# Diffusion-limited exposure of a narrow cylindrical hole

A precursor pulse coats the wall of a narrow hole from the mouth downwards. When bare wall takes up molecules faster than the hole can deliver them, the coated depth is set by transport. For a cylindrical hole of diameter $d$, saturated to a depth $x\gg d$, the impingement dose is

$$
Ft=\frac32\,K\left(\frac{x}{d}\right)^2 ,\qquad F=\frac{P}{\sqrt{2\pi m k_BT}} .
$$

Here $P$ is the partial pressure of the precursor above the hole, $m$ its molecular mass, $T$ the common temperature of gas and wall, $t$ the exposure time, and $K$ the number of molecules taken up per unit wall area at saturation. The derivation first finds the flow through a tube, then the motion of a sharp coating front, and finally the terms that a finite reaction probability and the mouth add.

## 1. Premises and conventions

The coordinate $z$ runs along the axis from the mouth, $z=0$, into the hole. The wall is bare at $t=0$, and $P$ and $T$ are constant during the pulse. The premises are:

1. **Free molecular flow.** The mean free path is much longer than $d$, so molecules collide with the wall and not with each other inside the hole.
2. **Diffuse re-emission.** A molecule that does not react leaves the wall with the cosine distribution, independently of its direction of arrival.
3. **Saturating, irreversible uptake.** The wall binds at most $K$ molecules per area. Bound molecules stay, and reaction products neither bind nor impede the precursor.
4. **Small gas inventory.** The gas in the hole contains far fewer molecules than the coated wall.
5. **Long hole.** The coated depth is much larger than $d$. The bottom of the hole, of area $\pi d^2/4$, takes up as much as a wall stretch of length $d/4$, and this is dropped against $x$.

The central quantity is the impingement rate $w(z,t)$, the number of molecules that strike unit wall area per unit time. Above the hole its counterpart is $F$. For a Maxwell distribution with number density $n_0=P/(k_BT)$, the rate at which molecules cross unit area from one side is

$$
F=n_0\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=n_0\sqrt{\frac{k_BT}{2\pi m}}
=\frac{P}{\sqrt{2\pi mk_BT}} .
$$

## 2. Flow through a coated stretch

On coated wall every arriving molecule is re-emitted, so the emission rate per area equals $w$. The flow along the tube follows from the axial displacement $\xi$ of a single flight between two wall collisions.

### The mean square flight

Describe the direction of a flight by its angle $\alpha$ to the positive $z$ axis and by the azimuth $\psi$ of its transverse part, measured from the inward normal at the starting point. Inward flights have $0<\alpha<\pi$ and $-\pi/2<\psi<\pi/2$. The cosine of the angle between the flight and the normal is $\sin\alpha\cos\psi$, and the solid angle element is $\sin\alpha\,d\alpha\,d\psi$. The cosine law therefore gives the probability

$$
dp=\frac1\pi\,\sin^2\!\alpha\,\cos\psi\,d\alpha\,d\psi .
$$

It is normalised, because the integral over $\alpha$ gives $\pi/2$ and the integral over $\psi$ gives 2.

Projected on the cross-section, the flight is a chord of a circle of diameter $d$. A chord that makes the angle $\psi$ with the diameter through its starting point has length $d\cos\psi$. The full path is longer by the factor $1/\sin\alpha$, and its axial component is

$$
\xi=\frac{d\cos\psi}{\sin\alpha}\cos\alpha=d\cos\psi\cot\alpha .
$$

Replacing $\alpha$ by $\pi-\alpha$ reverses $\xi$ and leaves $dp$ unchanged, hence $\langle\xi\rangle=0$. The mean square is

$$
\langle\xi^2\rangle=\frac{d^2}{\pi}
\int_0^\pi\cos^2\!\alpha\,d\alpha
\int_{-\pi/2}^{\pi/2}\cos^3\!\psi\,d\psi
=\frac{d^2}{\pi}\cdot\frac{\pi}{2}\cdot\frac43=\frac23\,d^2 .
$$

### From flights to net flow

Let $N$ be the net number of molecules that cross a given cross-section per unit time, counted positive into the hole. Place this cross-section temporarily at $z'=0$. A flight with displacement $\xi>0$ crosses it in the positive direction if it starts between $z'=-\xi$ and $z'=0$. A flight with $\xi<0$ crosses it in the negative direction if it starts between $z'=0$ and $z'=|\xi|$. Since the wall emits $\pi d\,w(z')$ molecules per length and time, both cases are contained in

$$
N=\pi d\left\langle\int_{-\xi}^{0}w(z')\,dz'\right\rangle ,
$$

where the order of the limits supplies the minus sign for $\xi<0$.

In a long coated stretch $w$ varies slowly over the distance $d$, so it is represented by $w(z')=w_0+gz'$ with $g=\partial w/\partial z$. Then

$$
N=\pi d\left\langle w_0\xi-\frac g2\xi^2\right\rangle
=-\frac{\pi d}{2}\langle\xi^2\rangle\,g .
$$

The term in $w_0$ vanishes with $\langle\xi\rangle$. Inserting the mean square flight gives the transport law

$$
N=-\frac{\pi d^3}{3}\,\frac{\partial w}{\partial z}. \tag{1}
$$

The same law can be written with a diffusivity. The local number density $n$ is related to the impingement rate by $w=n\bar v/4$, with mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$. Division of (1) by the cross-section $\pi d^2/4$ gives the flux

$$
J=-\frac{4}{3}\,d\,\frac{\partial w}{\partial z}=-D\,\frac{\partial n}{\partial z},\qquad D=\frac{d\,\bar v}{3},
$$

which is the Knudsen diffusivity of a long cylinder.

## 3. The moving front

Now let a molecule react almost certainly when it strikes bare wall. The wall is then saturated down to a front at $z=s(t)$ and bare beyond it. The front zone has a thickness of the order of $d$, which is dropped against $s$.

**Boundary values.** At the mouth $w=F$ to leading order in $d/s$. At the front $w=0$ to the same order: the molecules that strike bare wall there are those supplied by the net flow, and this flow, found below, is smaller than the flow $F\pi d^2/4$ entering the mouth by a factor of order $d/s$.

**Profile.** The coated wall takes up nothing more, and the gas inventory is small. Conservation of molecules therefore makes $N$ independent of $z$ for $0<z<s$. By (1), $w$ is linear:

$$
w(z,t)=F\left(1-\frac{z}{s}\right),\qquad
N=\frac{\pi d^3F}{3s}. \tag{2}
$$

As a check on the boundary values, division by $F\pi d^2/4$ gives $\frac{4}{3}\,d/s$, which tends to zero for $s\gg d$.

**Advance.** When the front moves by $ds$, the newly covered area $\pi d\,ds$ binds $K\pi d\,ds$ molecules. The flow must deliver them:

$$
\pi dK\,\frac{ds}{dt}=\frac{\pi d^3F}{3s}
\quad\Longrightarrow\quad
F\,dt=\frac{3K}{d^2}\,s\,ds . \tag{3}
$$

The size of the dropped gas inventory can be compared with this uptake. The linear profile has mean density $n_0/2$, so the gas in the coated stretch grows at the rate $(n_0/2)(\pi d^2/4)\,ds/dt$. Its ratio to the uptake rate $\pi dK\,ds/dt$ is $\frac{1}{8}\,n_0d/K$. A small gas inventory thus requires

$$
\frac{1}{8}\,\frac{n_0d}{K}\ll1 .
$$

**Integration.** With $s=0$ at $t=0$ and $s=x$ at time $t$, equation (3) gives

$$
\boxed{\,Ft=\frac{3K}{d^2}\int_0^x s\,ds=\frac32K\left(\frac xd\right)^2\,} \tag{4}
$$

and, solved for the depth,

$$
x=d\,\sqrt{\frac{2Ft}{3K}} .
$$

The depth grows as the square root of the exposure, because the flow that feeds the front falls as $1/s$. Twice the depth at fixed $d$ needs four times the dose. At fixed $K$ the dose depends on the dimensions of the hole through the ratio $x/d$ alone.

## 4. Finite reaction probability

The dose (4) also holds to leading order when the reaction probability $\beta$ is small, provided that the coated depth $x$ is much larger than $d/\sqrt\beta$. To show this, let a molecule that strikes bare wall react with probability $\beta\ll1$, and let it react with probability $\beta(1-\theta)$ where a fraction $\theta(z,t)$ of the capacity $K$ is filled. Since $\beta\ll1$, the emission rate still equals $w$ to leading order, and (1) applies throughout the hole. Let the hole extend well beyond the coated region.

The uptake on the wall and the conservation of molecules read

$$
K\frac{\partial\theta}{\partial t}=\beta(1-\theta)w,\qquad
\frac{\partial N}{\partial z}=-\pi dK\frac{\partial\theta}{\partial t}
\;\Longrightarrow\;
\frac{d^2}{3}\frac{\partial^2w}{\partial z^2}=K\frac{\partial\theta}{\partial t}.
$$

Define the local dose $W(z,t)=\int_0^t w(z,t')\,dt'$. Both equations can be integrated over time from the bare state $\theta=0$:

$$
\theta=1-e^{-\beta W/K},\qquad
\frac{d^2}{3}\frac{\partial^2W}{\partial z^2}=K\theta .
$$

With the scaled variables $u=\beta W/K$ and $y=\sqrt{3\beta}\,z/d$ they combine into

$$
\frac{d^2u}{dy^2}=1-e^{-u}. \tag{5}
$$

Time enters through the value $u_0$ at the mouth. Far down the hole both $u$ and $du/dy$ vanish. Multiplying (5) by $du/dy$ and integrating from there gives

$$
\frac12\left(\frac{du}{dy}\right)^2=u-1+e^{-u}. \tag{6}
$$

The coverage no longer ends at a sharp edge, so the depth is defined through the total uptake: $x=\int_0^\infty\theta\,dz$ is the length of fully saturated wall that would bind the same number of molecules. By (5) the coverage is the second derivative of $u$, and therefore

$$
x=\frac{d}{\sqrt{3\beta}}\int_0^\infty\frac{d^2u}{dy^2}\,dy
=-\frac{d}{\sqrt{3\beta}}\left.\frac{du}{dy}\right|_{0}.
$$

Squaring this and using (6) at the mouth yields

$$
u_0=\frac{3\beta}{2}\left(\frac xd\right)^2+1-e^{-u_0}. \tag{7}
$$

The dose at the mouth is $W_0=Ku_0/\beta$. Its first term reproduces (4). The remainder lies between 0 and $K/\beta$, whatever the depth. Its ratio to the first term is below $2d^2/(3\beta x^2)$. A small $\beta$ is therefore compatible with diffusion-limited coating when

$$
\beta\left(\frac xd\right)^2\gg1 ,
$$

and in this limit $\beta$ drops out of the required dose.

## 5. The resistance of the mouth

So far the dose just inside the mouth was set equal to $Ft$. A further closure assumption estimates the difference: molecules leave through the mouth at the rate $w(0,t)$ per area, while they enter at the rate $F$. The net flux at the mouth is then $F-w(0,t)$. Its time integral, multiplied by the mouth area, must equal the total uptake:

$$
\frac{\pi d^2}{4}\,(Ft-W_0)=\pi dKx
\quad\Longrightarrow\quad
Ft=W_0+4\,\frac xd\,K .
$$

Together with (7) this becomes

$$
\frac{Ft}{K}=\frac32\left(\frac xd\right)^2+4\,\frac xd+\frac{1-e^{-u_0}}{\beta}. \tag{8}
$$

The three terms belong to diffusion along the hole, passage through the mouth, and reaction at the wall. The mouth term divided by the diffusion term is $\frac{8}{3}\,d/x$. Hence (8) reduces to (4) when both $x/d\gg1$ and $\beta(x/d)^2\gg1$.

The curves for different reaction probabilities draw together as $x/d$ grows and approach the leading law (4) from above. Plotted is the scaled dose $Ft/K$ from (8) against $x/d$, with $\beta$ held at 0.001, 0.01 and 0.1, together with (4). The smaller $\beta$ is, the deeper the coating must reach before the leading law suffices.

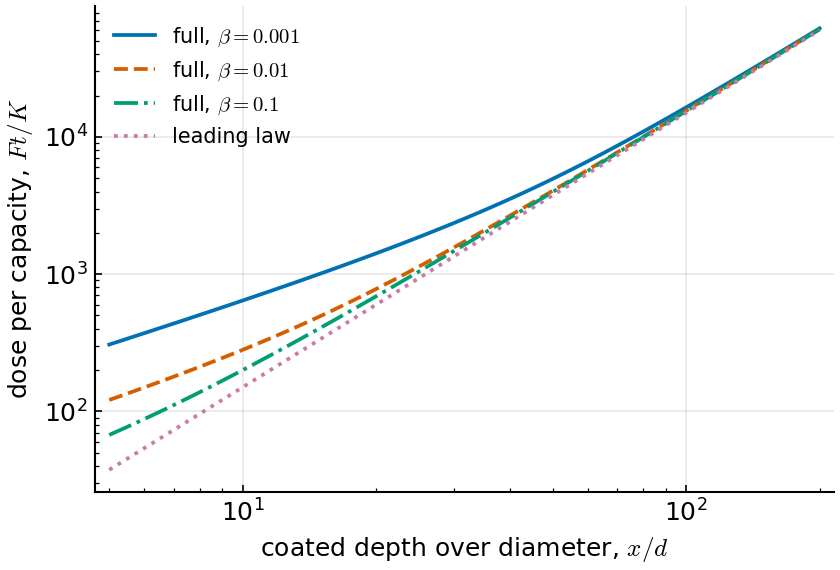

## 6. Illustration: a TiCl₄ pulse for TiN in a contact hole

Consider the TiCl₄ pulse of a TiN deposition cycle. The contact hole has diameter $d=$ 50 nm and aspect ratio 20, so the depth to be coated is 1000 nm. The gas at the mouth is pure TiCl₄ of molecular mass 189.7 amu at $P=$ 10 Pa and $T=$ 700 K. The model assumes an uptake of $K=$ 2 molecules per nm², a reaction probability $\beta=$ 0.05 and a collision diameter $\sigma=$ 0.6 nm. The results below are those of this model.

**Premises.** For hard spheres the mean free path is $k_BT/(\sqrt2\,\pi\sigma^2P)=$ 0.604 mm, more than a thousand hole diameters. The inventory ratio $\frac{1}{8}\,n_0d/K$ is 3.23 × 10⁻⁶. Free molecular flow and a small gas inventory are thus satisfied.

**Leading law.** The impingement rate is $F=$ 7.23 × 10⁴ nm⁻² s⁻¹. Equation (4) with $x/d=$ 20 requires the dose

$$
Ft=\frac32K\left(\frac xd\right)^2 ,
$$

which equals 1200 molecules per nm². The exposure time is 16.6 ms, and the pressure-time product is 0.166 Pa s.

**With mouth and reaction terms.** Let a deeper hole of the same diameter take up as much as a saturated wall of the above depth. Solving (7) for $u_0$ and inserting it into (8) gives a dose of 1400 molecules per nm² and an exposure time of 19.4 ms. This is 1.17 times the time from the leading law. In units of $K$, diffusion along the hole contributes 600, the mouth 80, and the finite reaction probability 20.